# Spin susceptibility of the electron gas with first-order exchange

## Model and conventions

I take electrons of density $n$ in one isotropic parabolic band, $\varepsilon_k=\hbar^2k^2/2m$, on a rigid uniform background of opposite charge. The pair potential is $e^2/r$, where $e^2=q^2/(4\pi\epsilon_0\epsilon_r)$, $q$ is the elementary charge and $\epsilon_r$ is a constant relative permittivity. Its Fourier transform is $v(k)=4\pi e^2/k^2$. The background cancels the component at zero wave vector, so there is no Hartree term. The temperature $T$ is in energy units.

A uniform field $B$ couples to the spins and not to the orbital motion. An electron with moment $\sigma\gamma$ along the field, $\sigma=\pm1$, has its energy shifted by $-\sigma b$, with $b=\gamma B$. The magnetisation is $M=\gamma(n_+-n_-)$, and $\chi=\partial M/\partial B$ at $B=0$ and fixed $n$ and $T$. I work to first order in $v$ and write $\doteq$ for equality to that order.

My scales are

$$k_F=(3\pi^2n)^{1/3},\quad E_F=\frac{\hbar^2k_F^2}{2m},\quad \theta=\frac{T}{E_F},\quad k_T=\frac{\sqrt{2mT}}{\hbar},\quad \lambda=\frac{2\sqrt\pi}{k_T}.$$

With $a_B=\hbar^2/me^2$ and $r_sa_B=(3/4\pi n)^{1/3}$, I have $k_Fa_B=1/(ar_s)$, where $a=(4/9\pi)^{1/3}$. I abbreviate $\int_{\mathbf k}=\int d^3k/(2\pi)^3$ and define the Fermi integrals without a gamma-function prefactor:

$$I_\nu(\eta)=\int_0^\infty x^\nu f(x-\eta)\,dx,\qquad f(u)=\frac1{e^u+1}.$$

A prime on a function denotes $d/d\eta$. Integration by parts gives $I'_{1/2}=\tfrac12I_{-1/2}$.

One spin species of the ideal gas with chemical potential $T\eta$ has the density

$$n_\sigma=\frac{k_T^3}{4\pi^2}I_{1/2}(\eta),\tag{1}$$

which for $n_\sigma=n/2$ reads $I_{1/2}(\eta)=\tfrac23\theta^{-3/2}$. In all the results below, $\eta$ is the root of this ideal-gas equation. The field shifts $\eta$ by $\sigma b/T$, so the ideal susceptibility is

$$\chi_0=\frac{2\gamma^2}{T}\frac{dn_\sigma}{d\eta}=\chi_P\,\frac{\theta^{1/2}}{2}I_{-1/2}(\eta),\qquad \chi_P=\frac{3n\gamma^2}{2E_F}.\tag{2}$$

The result I derive twice is

$$\frac{\chi_0}{\chi}\doteq1-\Delta,\qquad \Delta=\frac{e^2k_T}{2\pi T}I'_{-1/2}(\eta)=\Delta_0\,\theta^{-1/2}I'_{-1/2}(\eta),\tag{3}$$

with $\Delta_0=ar_s/\pi$. The two forms of $\Delta$ agree because $k_T=k_F\theta^{1/2}$ and $e^2k_F/2E_F=ar_s$.

## Route 1: the free energy of the polarised gas

### The exchange term

The first-order change of the grand potential is the average of the interaction in the ideal ensemble. By Wick's theorem this average has a direct part, which the background removes, and an exchange part, which connects equal spins. Per unit volume, each species contributes

$$\omega_x(\eta)=-\frac12\int_{\mathbf k}\int_{\mathbf k'}v(|\mathbf k-\mathbf k'|)\,f_kf_{k'},\qquad f_k=f(\varepsilon_k/T-\eta).$$

The integral over both directions is

$$\int\frac{d\Omega\,d\Omega'}{|\mathbf k-\mathbf k'|^2}=\frac{8\pi^2}{kk'}\ln\left|\frac{k+k'}{k-k'}\right|.$$

I substitute $k=k_T\sqrt x$ and $k'=k_T\sqrt y$, so that $k\,dk\,k'dk'=\tfrac14k_T^4\,dx\,dy$. Then

$$\omega_x=-\frac{e^2k_T^4}{16\pi^3}J(\eta),\qquad J=\int_0^\infty\!\!\int_0^\infty L(x,y)\,f(x-\eta)f(y-\eta)\,dx\,dy,\tag{4}$$

with the kernel

$$L(x,y)=\ln\left|\frac{\sqrt x+\sqrt y}{\sqrt x-\sqrt y}\right|=2\ln(\sqrt x+\sqrt y)-\ln|x-y|.$$

### The derivative of the double integral

To differentiate $J$, I move $\eta$ out of the Fermi functions by setting $x=\eta+u$ and $y=\eta+w$:

$$J=\int_{-\eta}^\infty\!\int_{-\eta}^\infty L(\eta+u,\eta+w)\,f(u)f(w)\,du\,dw.$$

The moving limits contribute nothing, because $L$ vanishes when either argument is zero. The singular piece of the kernel is now $-\ln|u-w|$, which does not contain $\eta$. The other piece gives

$$(\partial_x+\partial_y)L=\frac{x^{-1/2}+y^{-1/2}}{\sqrt x+\sqrt y}=\frac1{\sqrt{xy}}.$$

The differentiated integral therefore factorises:

$$J'(\eta)=I_{-1/2}(\eta)^2.\tag{5}$$

### Passing to fixed densities

The free-energy density $\phi(n_+,n_-)$ is the value of $\omega+\sum_\sigma\mu_\sigma n_\sigma$ at its stationary point in the chemical potentials $\mu_\sigma$, where $\omega$ is the full grand potential per volume. The interaction displaces this point by an amount of first order. The ideal part is stationary at the undisplaced point, so the displacement does not change $\phi$ at first order. Hence

$$\phi\doteq\sum_\sigma\left[\phi_0(n_\sigma)+\omega_x(\eta_\sigma)\right],$$

where $\phi_0$ is the ideal free-energy density of one species and $\eta_\sigma$ follows from $n_\sigma$ through (1).

The chemical potential of a species is $\mu(n_\sigma)=\partial\phi/\partial n_\sigma\doteq T\eta_\sigma+\mu_x(\eta_\sigma)$. From (4), (5) and $dn_\sigma/d\eta=k_T^3I_{-1/2}/8\pi^2$, its exchange part is

$$\mu_x=\frac{\omega_x'}{dn_\sigma/d\eta}=-\frac{e^2k_T}{2\pi}I_{-1/2}(\eta).\tag{6}$$

### Equilibrium in the field

Minimising $\phi-b(n_+-n_-)$ at fixed $n$ gives $\mu(n_+)-\mu(n_-)=2b$. For small $b$ the left side is $(n_+-n_-)\,d\mu/dn_\sigma$, so

$$\frac1\chi=\frac1{2\gamma^2}\frac{d\mu}{dn_\sigma}\doteq\frac{T+\mu_x'}{2\gamma^2\,dn_\sigma/d\eta}.$$

Multiplying by (2), I obtain

$$\frac{\chi_0}{\chi}\doteq1+\frac{\mu_x'}{T}=1-\frac{e^2k_T}{2\pi T}I'_{-1/2}(\eta),$$

which is (3).

## Route 2: linear response of the occupations, evaluated in real space

### The response equation

Here I use no thermodynamic potential and follow the occupation of each level. The first-order self-energy is the Fock term, which is real and independent of frequency. The occupations are therefore Fermi functions of shifted levels:

$$n_{k\sigma}\doteq f\!\left(\frac{\varepsilon_k+\Sigma_{k\sigma}-\sigma b-\mu}{T}\right),\qquad \Sigma_{k\sigma}=-\int_{\mathbf k'}v(|\mathbf k-\mathbf k'|)\,n_{k'\sigma}.$$

I write $\mu=T\eta+\delta\mu$ and $f_k^{(j)}=\partial_\eta^jf(\varepsilon_k/T-\eta)$, and I define

$$N_j=\int_{\mathbf k}f_k^{(j)},\qquad A_{ij}=\int_{\mathbf k}\int_{\mathbf k'}f_k^{(i)}\,v(|\mathbf k-\mathbf k'|)\,f_{k'}^{(j)}.$$

At zero field the occupation is $n_k\doteq f_k^{(0)}+f_k^{(1)}(\delta\mu-\Sigma_k)/T$, with $\Sigma_k$ evaluated on the ideal distribution. The density is fixed, so the second term must integrate to zero. This requires

$$\delta\mu=-\frac{A_{10}}{N_1}.\tag{7}$$

Reversing the field interchanges the spins, so $\mu$ has no term linear in $b$ and $n_{k\sigma}=n_k+\sigma\,\delta n_k$. Linearising in $b$ gives

$$\delta n_k\doteq\frac1T\left[f_k^{(1)}+f_k^{(2)}\frac{\delta\mu-\Sigma_k}{T}\right]\left[b+\int_{\mathbf k'}v(|\mathbf k-\mathbf k'|)\,\delta n_{k'}\right].$$

The first bracket is the slope of the Fermi function at the shifted level. The second is the applied field plus the exchange field of the induced polarisation.

Inside the second bracket I insert the zeroth-order response $\delta n_{k'}=bf_{k'}^{(1)}/T$. I then integrate over $\mathbf k$, use $M=2\gamma\int_{\mathbf k}\delta n_k$ and $\chi_0=2\gamma^2N_1/T$, and eliminate $\delta\mu$ by (7):

$$\frac{\chi}{\chi_0}\doteq1+\frac1{TN_1}\left[A_{11}+A_{20}-\frac{N_2}{N_1}A_{10}\right].\tag{8}$$

I call the three contributions, in this order, the vertex term, the self-energy term and the chemical-potential term.

### Gaussian density matrices

By the convolution theorem,

$$A_{ij}=\int d^3r\,\frac{e^2}{r}\,g_i(r)g_j(r),\qquad g_j(r)=\int_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}f_k^{(j)}.$$

For $z=e^\eta<1$ the Fermi function is the geometric series $\sum_{l\ge1}(-1)^{l+1}z^le^{-l\varepsilon_k/T}$. Each derivative with respect to $\eta$ brings down a factor $l$, and each term transforms into a Gaussian:

$$g_j(r)=\frac1{\lambda^3}\sum_{l\ge1}(-1)^{l+1}z^l\,l^{\,j-3/2}\exp\!\left(-\frac{\pi r^2}{l\lambda^2}\right).$$

The same series, integrated term by term against $x^{-1/2}$, gives

$$\Phi(\eta)\equiv\sum_{l\ge1}\frac{(-1)^{l+1}z^l}{\sqrt l}=\frac{I_{-1/2}(\eta)}{\sqrt\pi}.$$

Since $N_j=g_j(0)$, I have $N_1=\Phi/\lambda^3$ and $N_2=\Phi'/\lambda^3$.

The Coulomb integral of a product of two Gaussians is

$$\int_0^\infty4\pi r\,\exp\!\left[-\frac{\pi r^2}{\lambda^2}\left(\frac1l+\frac1p\right)\right]dr=\frac{2\lambda^2\,lp}{l+p}.$$

The series converge absolutely for $z<1$, so I may integrate them term by term:

$$A_{ij}=\frac{2e^2}{\lambda^4}\sum_{l,p\ge1}\frac{(-z)^{l+p}}{\sqrt{lp}}\,\frac{l^{\,i}p^{\,j}}{l+p}.$$

The denominator $l+p$ couples the two sums, and it cancels in the combinations that (8) needs. In $A_{10}$, symmetrising in $l$ and $p$ replaces $l/(l+p)$ by $\tfrac12$. In $A_{11}+A_{20}$ the numerator is $lp+l^2=l(l+p)$. Thus

$$A_{10}=\frac{e^2}{\lambda^4}\Phi^2,\qquad A_{11}+A_{20}=\frac{2e^2}{\lambda^4}\Phi\,\Phi'.\tag{9}$$

### Continuation to the degenerate gas

So far (9) is established for $\eta<0$. In the strip $|\operatorname{Im}\eta|<\pi$, the function $f(x-\eta)$ has no pole for real $x$. On compact parts of the strip, it and each of its derivatives are bounded by a constant times $e^{-x}$. The singularity of $v$ is integrable in three dimensions, so the integrals $A_{ij}$, $N_j$ and $\Phi=I_{-1/2}/\sqrt\pi$ are analytic in the strip. By the identity theorem, (9) and the expressions for $N_1$ and $N_2$ hold for every real $\eta$.

The bracket in (8) is then $(2-1)e^2\Phi\Phi'/\lambda^4$, and

$$\frac{\chi}{\chi_0}\doteq1+\frac{e^2\Phi'}{\lambda T}=1+\frac{e^2k_T}{2\pi T}I'_{-1/2}(\eta).$$

Inverting to first order gives (3). Equation (7) also yields $\delta\mu=-e^2\Phi/\lambda$, which equals the $\mu_x$ of (6).

## Consequences

The integrand of $I'_{-1/2}=\int_0^\infty x^{-1/2}f(1-f)\,dx$ is positive. First-order exchange therefore raises the susceptibility at every temperature.

### Low temperature

The Sommerfeld expansion gives

$$I_{1/2}=\tfrac23\eta^{3/2}\left(1+\frac{\pi^2}{8\eta^2}+\dots\right),\qquad I_{-1/2}=2\eta^{1/2}\left(1-\frac{\pi^2}{24\eta^2}+\dots\right),$$

$$I'_{-1/2}=\eta^{-1/2}\left(1+\frac{\pi^2}{8\eta^2}+\dots\right).$$

Solving (1) gives $\eta=\theta^{-1}(1-\pi^2\theta^2/12+\dots)$. In $\Delta$, the factor $\eta^{-1/2}$ supplies $\pi^2\theta^2/24$ and the bracket supplies $\pi^2\theta^2/8$, so

$$\frac{\chi_0}{\chi_P}=1-\frac{\pi^2\theta^2}{12}+O(\theta^4),\qquad \Delta=\frac{ar_s}{\pi}\left[1+\frac{\pi^2\theta^2}{6}+O(\theta^4)\right].\tag{10}$$

Each bracket is an asymptotic series in $\eta^{-2}$, and hence in $\theta^2$. There is no $T^2\ln T$ term in $\Delta$.

The free energy does contain such a term. By (5), $J'=4\eta-\pi^2/3\eta+\dots$, so $J$ contains $-(\pi^2/3)\ln\eta$ and $\omega_x$ contains

$$\frac{e^2m^2T^2}{12\pi\hbar^4}\ln\eta,\qquad \ln\eta\simeq\ln E_F-\ln T.$$

The coefficient of $T^2\ln T$ does not depend on the density. That term drops out of the density derivative (6), and so out of $\chi$.

In Route 2 a logarithm cancels between two contributions. The angular integration that led to (4) also gives

$$A_{ij}=\frac{e^2k_T^4}{8\pi^3}J_{ij},\qquad J_{ij}=\int_0^\infty\!\!\int_0^\infty L(x,y)\,\partial_\eta^if(x-\eta)\,\partial_\eta^jf(y-\eta)\,dx\,dy,\tag{11}$$

so the vertex term is $2\Delta_0\theta^{-1/2}J_{11}/I_{-1/2}$. For large $\eta$, $\partial_\eta f$ is a peak of unit area and width of order one at $x=\eta$, where $L\simeq\ln4\eta-\ln|x-y|$. The vertex term therefore grows as $\Delta_0\ln(1/\theta)$. By (9), the vertex and self-energy terms add up to $2\Delta$, which stays finite, so the self-energy term carries the opposite logarithm.

### High temperature

For $z\ll1$ I keep the first term of each series. Then $z=n\lambda^3/2$ and $\Phi=\Phi'=z$, which gives

$$\chi_0\to\frac{n\gamma^2}{T}=\frac{2\chi_P}{3\theta},\qquad \Delta\to\frac{ne^2\lambda^2}{2T}=\frac{4\Delta_0}{3\theta^2}.\tag{12}$$

Thus $\chi_0$ passes from the Pauli value to the Curie law, and the relative exchange correction decays as $T^{-2}$. Since $\Delta$ first rises according to (10) and then tends to zero, it has a maximum at finite temperature.

The reduced chemical potential $\eta$ rises as the gas is cooled at fixed density, and the figure shows $\Delta/\Delta_0$ from (3) against it, with $\theta$ taken from (1), so that the curve is the same for every $r_s$. The correction is small in the classical gas on the left and reaches a maximum of 1.16 $\Delta_0$ at $\eta$ = 2.5, where $\theta$ = 0.35. In the degenerate gas on the right it approaches $\Delta_0$ from above, as (10) requires.

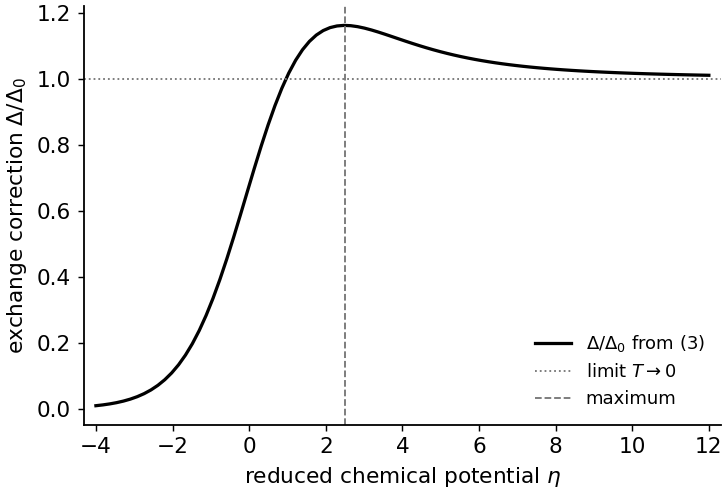

## Numbers for a model doped semiconductor

I apply this to the conduction electrons of a model semiconductor whose donors are smeared into the background and whose electron density is held fixed. I assume a band mass of 0.05 electron masses and a relative permittivity of 15. Then $a_B$ is 15.9 nm. At $r_s$ = 1 the model has a density of 5.97 × 10¹⁶ cm⁻³, a Fermi energy of 11.1 meV and $\Delta_0$ = 0.166.

The table follows from (1), (2) and (3), with $\chi\doteq\chi_0(1+\Delta)$ in the last column. The kelvin column depends on the assumed parameters. The other columns are fixed by $r_s$ and $\theta$, so they hold for any jellium with this $r_s$.

| $\theta$ | Temperature (K) | $\eta$ | $\chi_0/\chi_P$ | $\Delta$ | $\chi/\chi_P$ |
|---|---|---|---|---|---|
| 0.1 | 12.9 | 9.92 | 0.991 | 0.169 | 1.16 |
| 0.2 | 25.8 | 4.82 | 0.961 | 0.181 | 1.13 |
| 0.3 | 38.8 | 3.05 | 0.908 | 0.191 | 1.08 |
| 0.5 | 64.6 | 1.49 | 0.779 | 0.183 | 0.922 |
| 1 | 129 | −0.0215 | 0.529 | 0.111 | 0.588 |
| 2 | 258 | −1.23 | 0.305 | 0.0423 | 0.318 |
| 5 | 646 | −2.68 | 0.130 | 0.00824 | 0.131 |

The correction reaches its maximum, $\Delta$ = 0.193, at $\theta$ = 0.35. For the first row, the low-temperature form (10) gives $\Delta$ = 0.169. For the last row, the high-temperature form (12) gives 0.00885.

At $\theta$ = 0.5, $\eta$ is positive and the series of Route 2 diverge, so this point tests the continuation. Direct quadrature of (11) gives 0.2746 for the vertex term, 0.0915 for the self-energy term and -0.1831 for the chemical-potential term. Their sum is 0.1831, and the closed form (3) gives 0.1831.

## What each route assumes

**Both routes** take one parabolic band, the unscreened potential $e^2/r$, a rigid neutralising background and a field that acts on the spins alone. They take an infinite, uniform system at $T>0$ that is unpolarised at zero field, and they reach $T=0$ as a limit. Both determine the term of $\chi$ linear in the interaction, with no restriction on $\theta$.

Route 1 produces the form $\chi_0/(1-\Delta)$ and Route 2 the form $\chi_0(1+\Delta)$. The ratio of the second to the first is $1-\Delta^2$, which is 0.963 at the maximum found above. The difference is of second order in $v$, so neither derivation decides between the forms. For the same reason, a zero of $1-\Delta$ at larger $r_s$ does not establish a magnetic instability.

**Route 1** assumes that the grand potential may be expanded to first order in the interaction and that the ensembles at fixed $\mu_\sigma$ and fixed $n_\sigma$ are equivalent. It treats $n_+$ and $n_-$ as thermodynamic variables, which is allowed because the Hamiltonian conserves both particle numbers. The Legendre transformation needs (1) to be invertible, and $I_{-1/2}>0$ guarantees that. The band shape and the potential enter through the kernel $L$, whose derivative factorises. The argument works directly at every real $\eta$ and needs no single-particle energies of the interacting gas.

**Route 2** assumes that the equilibrium occupations are, to first order, Fermi functions of the Fock-shifted levels, and that the response equation may be iterated once in $v$. It imposes the fixed density explicitly through $\delta\mu$. The parabolic band makes each term of the density matrix a Gaussian, and the $1/r$ potential makes the Coulomb integral proportional to $lp/(l+p)$, whose denominator cancels in (9). Its series require $\eta<0$, and the extension to the degenerate gas rests on the analyticity in $\eta$ shown above for $T>0$.